\section*{Question: what raises the potential of a leaky, locally boosted NAND channel?}

I inhibit one cell of a NAND string by local self-boosting. The transistors on both sides of it are off, so the piece of channel under the selected word line floats and is pulled up when that word line rises. I model this island as one node with assumed capacitances $C_g=0.03$ fF to the word line and $C_s=0.02$ fF to electrodes at fixed potential. Gate-induced leakage at its two edges discharges it with a total current $I_0\exp(V/a)$, where $V$ is the island potential and I assume $I_0=0.001$ fA and $a=0.5$ V. The word line steps from zero to $V_G=18$ V and stays there for $T=10$ $\mu$s.

I want $V$ to be high at the end of the pulse, so that the gate-to-channel voltage $V_G-V$ of the inhibited cell is low. In which direction, and by how much, does the final potential move if I do one of the following?

\begin{enumerate}
\item Boost harder, with a larger word-line step.
\item Lengthen the pulse.
\item Add capacitance.
\item Raise the bias on the gates at the edges of the island.
\item Make the leakage law less steep.
\item Ramp the word line instead of stepping it.
\item Let the charge arrive one electron at a time, since the capacitance is so small.
\end{enumerate}

Can each answer be reasoned out before it is calculated?

\section*{Answer}

Your island ends the pulse just below a ceiling that depends logarithmically on capacitance, leakage and time, and does not contain the initial boost. Each of the first six changes can be predicted by asking how it moves that ceiling, and then checking that the initial boost still lies well above it. For single electrons the ceiling gives the shift of an exponential mean of the potential, and the ordinary mean has to be calculated.

\subsection*{Premises and solution}

Let $C=C_g+C_s$ and $\kappa=C_g/C$, with both capacitances constant. The island is an equipotential, held at $V=0$ until it is released at $t=0$. A positive current $I$ lowers its potential: the leakage delivers electrons to the island, and the accompanying holes are collected elsewhere. No other current flows, through the gate stack or along the string, and the exponential law is taken to hold at every potential the island reaches. All numbers below belong to this model.

With $V_g(t)$ the word-line potential, charge balance reads
\begin{equation}
C\frac{dV}{dt}=C_g\frac{dV_g}{dt}-I(V),\qquad I(V)=I_0e^{V/a}.
\label{balance}
\end{equation}
An instantaneous step leaves no time for leakage, so it sets the initial boost $V_0=\kappa V_G$. Afterwards $C\,dV/dt=-I(V)$, and the time needed to fall from $V_0$ to $V$ is
\begin{equation}
t=\int_V^{V_0}\frac{C\,dV'}{I(V')}=\frac{Ca}{I(V)}-\tau,\qquad \tau=\frac{Ca}{I(V_0)}.
\label{time}
\end{equation}
Solving for the current gives the relation on which the reasoning below rests:
\begin{equation}
I\bigl(V(t)\bigr)=\frac{Ca}{t+\tau}.
\label{current}
\end{equation}
For $t\gg\tau$ the current is $Ca/t$, whatever $I_0$ and $V_0$ may be. The island sits at the potential at which the leakage law supplies this current. Taking the logarithm of Eq.~\eqref{current},
\begin{equation}
V(t)=V_0-a\ln(1+x),\qquad x=\frac{t}{\tau}=\frac{I(V_0)\,t}{Ca}.
\label{solution}
\end{equation}

Define the ceiling as the potential at which the current equals $Ca/t$:
\begin{equation}
V_c(t)=a\ln\frac{Ca}{I_0t}.
\label{ceiling}
\end{equation}
Then $x=\exp[(V_0-V_c)/a]$, and Eq.~\eqref{solution} becomes
\begin{equation}
V=V_c-g,\qquad g=a\ln\left(1+\frac1x\right),\qquad 0<g<\frac ax.
\label{gap}
\end{equation}
Thus $V$ lies below $V_c$ for every initial boost, and the gap closes as $V_0$ or $t$ grows. The ceiling is not a final value, since it keeps falling with time; what tends to zero is the difference $V_c-V$.

The island potential $V(t)$ is plotted against time for your step of 18 V and for smaller steps of 15 V and 12 V, with your values of $C_g$, $C_s$, $I_0$ and $a$, and with the word line kept high beyond $T$. Each curve stays near its initial boost until $t$ approaches its own $\tau$, and then joins the common ceiling from below, falling by 1.15 V per decade of time. At $T=10$ $\mu$s the two larger steps give nearly the same potential, while the boost of the smallest step still lies below the ceiling.

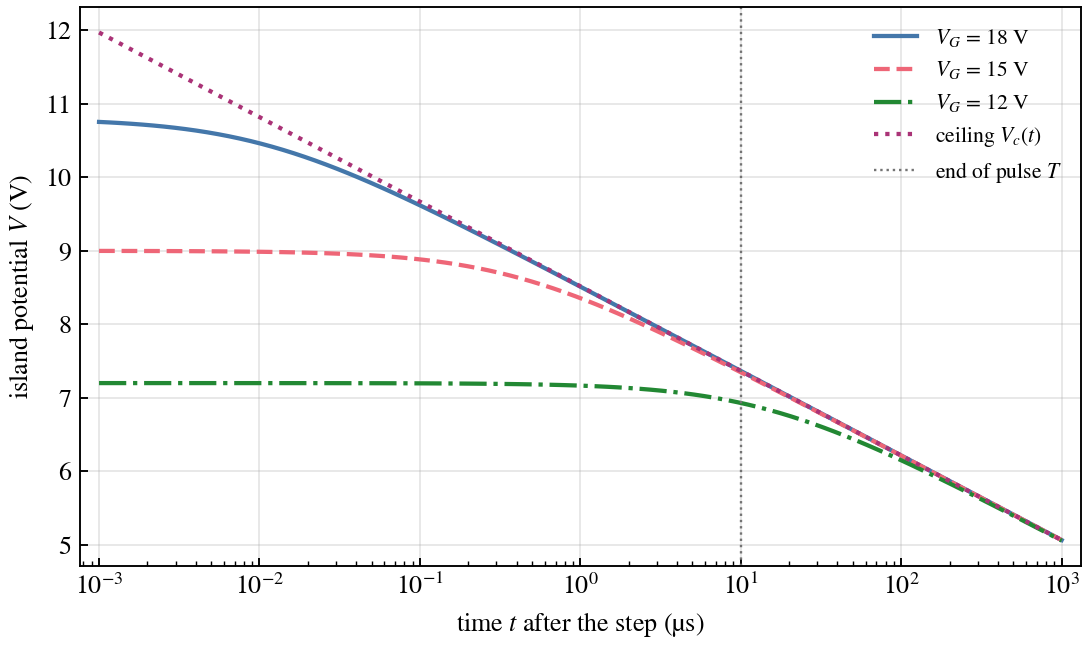

At fixed $a$, differentiating Eq.~\eqref{solution} gives the response to small changes:
\begin{equation}
dV=\frac{dV_0}{1+x}+\frac{a\,x}{1+x}\left(\frac{dC}{C}-\frac{dI_0}{I_0}-\frac{dt}{t}\right).
\label{response}
\end{equation}
For $x\ll1$ the potential follows the boost, and for $x\gg1$ it follows the ceiling.

Your values give $C=0.050$ fF, $\kappa=0.60$ and $V_0=10.8$ V. The initial current is $2.40$ nA, so $\tau=10.4$ ns and $x=961$ at the end of the pulse. The ceiling is then $V_c=7.3659$ V and the potential is $V=7.3654$ V, a gap of $0.520$ mV. Leakage has removed $3.43$ V of the boost. From here on, $x$, $V$ and $V_c$ refer to this case at $t=T$, a prime marks a value after a change, and $\Delta$ means new minus old.

\subsection*{1. A larger word-line step}

\emph{Reasoning.} A higher start shortens $\tau$, but $\tau$ enters Eq.~\eqref{current} added to the much longer $T$. The final current hardly rises, so the final potential should rise by almost nothing. No increase of the step can gain more than the gap $g$.

\emph{Calculation.} Raising $V_0$ by $\Delta V_0$ multiplies $x$ by $e^{\Delta V_0/a}$ and leaves $V_c$ in place. From Eq.~\eqref{gap},
\begin{equation}
\Delta V=a\ln\frac{1+1/x}{1+e^{-\Delta V_0/a}/x}.
\end{equation}
An extra $1$ V on the word line adds $0.60$ V to the initial boost and $0.363$ mV to the final potential. The final gate-to-channel voltage therefore grows by $0.9996$ V, whereas without leakage it would grow by $(1-\kappa)\Delta V_G=0.40$ V. Boosting harder through the selected word line makes the voltage you want to keep low larger by nearly the whole increment.

In the opposite direction, you can lower the step to $V_c/\kappa=12.3$ V before the boost meets the ceiling. There $x'=1$, and the island ends $a\ln2=0.347$ V below $V_c$.

\subsection*{2. A longer pulse}

\emph{Reasoning.} A pulse ten times longer ends with a current ten times smaller. The exponential law lowers the current tenfold when the potential falls by $a\ln10$, so this is the loss to expect, and it is the same for each further decade.

\emph{Calculation.} For a new duration $T'$,
\begin{equation}
\Delta V_c=-a\ln\frac{T'}{T},\qquad \Delta V=-a\ln\frac{T'+\tau}{T+\tau}.
\end{equation}
With $T'=10T$ the prediction is $-1.1513$ V and the full solution gives $-1.1508$ V. By the same formula, dividing the pulse into $N$ equal parts, with the island reset and boosted afresh for each, raises the ceiling at the end of each part by $a\ln N$.

\subsection*{3. More capacitance}

\emph{Reasoning.} At a given time the current is proportional to $C$, so doubling $C$ lifts the ceiling by $a\ln2$. The island can follow if its boost stays above the new ceiling. Whether it does depends on where the capacitance is added, because $V_0=C_gV_G/C$.

\emph{Calculation.} First double both $C_g$ and $C_s$ at fixed $I_0$. The boost is unchanged, $x'=x/2$, and $\Delta V=0.3461$ V against the predicted $0.3466$ V. If the enlargement also doubles $I_0$, then $x'=x$ and the potential does not change at all.

Now double $C$ by adding to $C_s$ alone. The ceiling rises by the same amount, to $7.71$ V, but the boost falls to $5.40$ V, which is below it. Here $x'=0.0098$, the island follows the boost, and $\Delta V=-1.97$ V. The ceiling alone would have given the wrong sign.

To find where the sign turns, hold $Q_G=C_gV_G$ fixed, so that $V_0=Q_G/C$ and $dV_0=-V_0\,dC/C$. Equation~\eqref{response}, with $x$ and $V_0$ now functions of $C$, gives
\begin{equation}
C\frac{dV}{dC}=\frac{ax-V_0}{1+x}=\frac{I(V_0)\,T-Q_G}{C\,(1+x)}.
\end{equation}
The last numerator decreases steadily as $C$ grows. For $Q_G>I_0T$ it passes through zero once, and the final potential has a single maximum, at
\begin{equation}
V_0^*=a\ln\frac{Q_G}{I_0T},\qquad C^*=\frac{Q_G}{V_0^*},\qquad V^*=V_0^*-a\ln\left(1+\frac{V_0^*}{a}\right).
\end{equation}
For your island $C^*=0.0607$ fF and $V^*=7.44$ V. A small addition to $C_s$ thus raises the final potential although it lowers the coupling ratio, but the most it can gain is $70$ mV.

\subsection*{4. A higher bias on the edge gates}

This change needs a further premise: the leakage is set by the difference between the island potential and the potential of the gates of the two off transistors. Raise those gates by $\Delta V_e$ before the island is released, so that $V_0$ is unchanged, and assume that the transistors stay off.

\emph{Reasoning.} The final current is still close to $Ca/T$, so the difference that drives it must be nearly what it was. The island should rise by $\Delta V_e$, volt for volt. The rise must stop short of $V_0$, since leakage cannot add to the boost.

\emph{Calculation.} The change replaces $I_0$ by $I_0e^{-\Delta V_e/a}$. Hence
\begin{equation}
\Delta V_c=\Delta V_e,\qquad \Delta V=a\ln\frac{1+x}{1+x\,e^{-\Delta V_e/a}}.
\end{equation}
For $\Delta V_e=1$ V the gain is $0.9967$ V. For $\Delta V_e=5$ V the ceiling has passed the boost, and the gain is $3.41$ V, close to its limit $a\ln(1+x)=3.43$ V. The response of the ceiling is linear here because the bias acts in the exponent of the leakage law. To lift the ceiling by the same $1$ V with capacitance, you would have to multiply $C$ by $7.39$.

\subsection*{5. A less steep leakage law}

\emph{Reasoning.} Increasing $a$ rotates the straight line of $\ln I$ against $V$, and the question has no answer until the pivot is named. Let $V_r$ be the potential at which the current is kept fixed. With $V_r=0$, that is, at fixed $I_0$, the current is reduced at every positive potential. The integral in Eq.~\eqref{time} then says that the fall to any positive potential takes longer, so the island ends higher. With $V_r=V_0$ the current is increased at every potential below the start, and the island ends lower.

\emph{Calculation.} Write the law as $I=I_r\exp[(V-V_r)/a]$, so that $V_c=V_r+a\ln[Ca/(I_rT)]$. Changing $a$ to $a'$ at fixed $I_r$ gives
\begin{equation}
\Delta V_c=\left(\frac{a'}{a}-1\right)(V_c-V_r)+a'\ln\frac{a'}{a}.
\end{equation}
For a small change this is $\Delta V_c=[1+(V_c-V_r)/a]\,\Delta a$, which changes sign at the pivot $V_r=V_c+a=7.87$ V.

Take an assumed $a'=0.55$ V. With $V_r=0$ the predicted shift is $0.789$ V, and Eq.~\eqref{solution} with the new law gives $0.785$ V. With $V_r=V_0$ the predicted shift is $-0.291$ V and the full solution gives $-0.291$ V. The same change of slope thus moves the potential in opposite directions for the two pivots.

\subsection*{6. A ramp instead of a step}

Let the word line rise linearly to $V_G$ in a time $t_r\le T$ and then stay there until the same final time $T$.

\emph{Reasoning.} During the ramp the source term in Eq.~\eqref{balance} is the constant $C_gV_G/t_r$, which is much smaller than $I(V_0)$ if $t_r\gg\tau V_0/a=0.22$ $\mu$s. For such a ramp the island climbs until the leakage nearly balances the source. At that current, $Ca/I=at_r/V_0$. By Eq.~\eqref{time}, $Ca/I$ then grows by the duration of the flat part, $T-t_r$. The final current should therefore be that of a step lasting $T-t_r+at_r/V_0$. Since $a<V_0$, this is shorter than $T$, and the island ends higher.

\emph{Calculation.} Write $V=\kappa V_g-D$, where $D$ is the potential lost to leakage and $D(0)=0$. Equation~\eqref{balance} becomes $C\,dD/dt=I_0\exp[(\kappa V_g-D)/a]$, which separates for any waveform:
\begin{equation}
V(t)=\kappa V_g(t)-a\ln\left[1+\frac{I_0}{Ca}\int_0^t e^{\kappa V_g(t')/a}\,dt'\right].
\end{equation}
For the ramp followed by the flat part, the integral up to $T$ equals $e^{V_0/a}\,t_{\mathrm{eff}}$, with
\begin{equation}
t_{\mathrm{eff}}=T-t_r+\frac{a\,t_r}{V_0}\left(1-e^{-V_0/a}\right).
\end{equation}
Equations~\eqref{solution} to~\eqref{gap} therefore hold at the end of the pulse with $t_{\mathrm{eff}}$ in place of $t$, and $\Delta V_c=a\ln(T/t_{\mathrm{eff}})$. The reasoned duration is recovered up to the term $e^{-V_0/a}$.

For $t_r=T/2$ one finds $t_{\mathrm{eff}}=5.23$ $\mu$s and a gain of $0.323$ V. For $t_r=T$ one finds $t_{\mathrm{eff}}=0.463$ $\mu$s and a gain of $1.53$ V. Both results lie above the original ceiling $V_c(T)$, which was derived for a word line that is constant after $t=0$. The gate-to-channel voltage is $(1-\kappa)V_g+D$, and neither term decreases with time. Its largest value is thus the final one, and the ramp lowers that largest value by the gain just found.

\subsection*{7. One electron at a time}

Let $q$ be the elementary charge. Assume that electrons arrive as independent random events at the rate $I(V)/q$ set by the present potential. Each lowers $V$ by $q/C=3.20$ mV, which in units of $a$ is $\delta=q/(Ca)=0.00641$.

\emph{Reasoning.} While the island waits for an electron, its leakage rate stays at the value belonging to the top of the step. In the continuous model the current already falls on the way down. The mean time needed to fall to a given potential is therefore shorter, as if the leakage law were shifted by about half a step, and the potential reached in a mean time $T$ should be lower by about $q/(2C)$. The mean potential at the fixed time $T$ is a different quantity, which depends on the spread of $V$ and has to be calculated.

\emph{Calculation.} The mean wait after $k$ events is $qe^{k\delta}/I(V_0)=\tau\delta e^{k\delta}$, so the first $n$ events take a mean time $\tau\delta(e^{n\delta}-1)/(e^\delta-1)$. This is Eq.~\eqref{time} at $V=V_0-nq/C$, with $I_0$ multiplied by $(e^\delta-1)/\delta$.

At a fixed time the potential is random, so consider $u=e^{-V/a}$. An event increases $u$ by $u(e^\delta-1)$, and events occur at the rate $I_0/(qu)$. The product does not depend on $u$, so the ensemble mean obeys
\begin{equation}
\frac{d\langle u\rangle}{dt}=\frac{I_0}{q}\left(e^\delta-1\right)=\frac{I_0}{Ca}\,\frac{e^\delta-1}{\delta}.
\end{equation}
The continuous model has $du/dt=I_0/(Ca)$. The exponential mean $\tilde V=-a\ln\langle u\rangle$ therefore follows Eq.~\eqref{solution} with $I_0$ multiplied by the same factor $(e^\delta-1)/\delta$ as in the mean time, and its ceiling moves by
\begin{equation}
\Delta V_c=-a\ln\frac{e^\delta-1}{\delta}=-\frac{q}{2C}-\frac{a\delta^2}{24}+O(\delta^4).
\end{equation}
The full shift of $\tilde V$ is $-1.60$ mV, against $-q/(2C)=-1.60$ mV. The ordinary mean $\langle V\rangle=-a\langle\ln u\rangle$ also involves the variance of $u$. Counting events as before gives $d\langle u^2\rangle/dt=(I_0/q)(e^{2\delta}-1)\langle u\rangle$, so that $\mathrm{Var}\,u=\frac12(e^\delta-1)(\langle u\rangle^2-e^{-2V_0/a})$. Expanding $\ln u$ to second order about $\langle u\rangle$, for $\delta\ll1$ and $x\gg1$,
\begin{equation}
\langle V\rangle\approx\tilde V+\frac{a\,\mathrm{Var}\,u}{2\langle u\rangle^2}\approx\tilde V+\frac{q}{4C}.
\end{equation}
The mean potential at the end of the pulse thus differs from the continuous result by about $-q/(4C)=-0.80$ mV, half the shift of $\tilde V$.

\subsection*{Predictions and full results side by side}

The table lists the shift of the ceiling, the shift of the final potential from the full solution, and the new value of $x$. Its last row refers to $\tilde V$.

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & $\Delta V_c$ (V) & $\Delta V$ (V) & $x'$\\
\hline
$V_G$ up by $1$ V & $0$ & $0.0004$ & $3190$\\
$T'=10T$ & $-1.1513$ & $-1.1508$ & $9610$\\
$C_g$ and $C_s$ doubled & $0.3466$ & $0.3461$ & $481$\\
$C$ doubled through $C_s$ & $0.3466$ & $-1.9703$ & $0.00980$\\
Edge gates up by $1$ V & $1.0000$ & $0.9967$ & $130$\\
Edge gates up by $5$ V & $5.0000$ & $3.4133$ & $0.0436$\\
$a'=0.55$ V, $I_0$ fixed & $0.7890$ & $0.7851$ & $123$\\
$a'=0.55$ V, $I(V_0)$ fixed & $-0.2910$ & $-0.2911$ & $874$\\
Ramp, $t_r=T/2$ & $0.3239$ & $0.3235$ & $503$\\
Ramp, $t_r=T$ & $1.5363$ & $1.5258$ & $44.5$\\
Single electrons & $-0.0016$ & $-0.0016$ & $964$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{gap}, the two shifts differ by $\Delta V-\Delta V_c=g-g'$, which lies between $-a'/x'$ and $a/x$, with $a'=a$ where the slope is unchanged. In the nine rows with $x'>1$, the largest difference in magnitude is $11$ mV. In the two rows with $x'<1$, the ceiling has ended up above the initial boost, and the final potential lies within $ax'$ of that boost. In those two cases Eq.~\eqref{response} gives $\partial V/\partial V_0=1/(1+x')$ close to one, so a small increase of the boost again reaches the end of the pulse almost in full.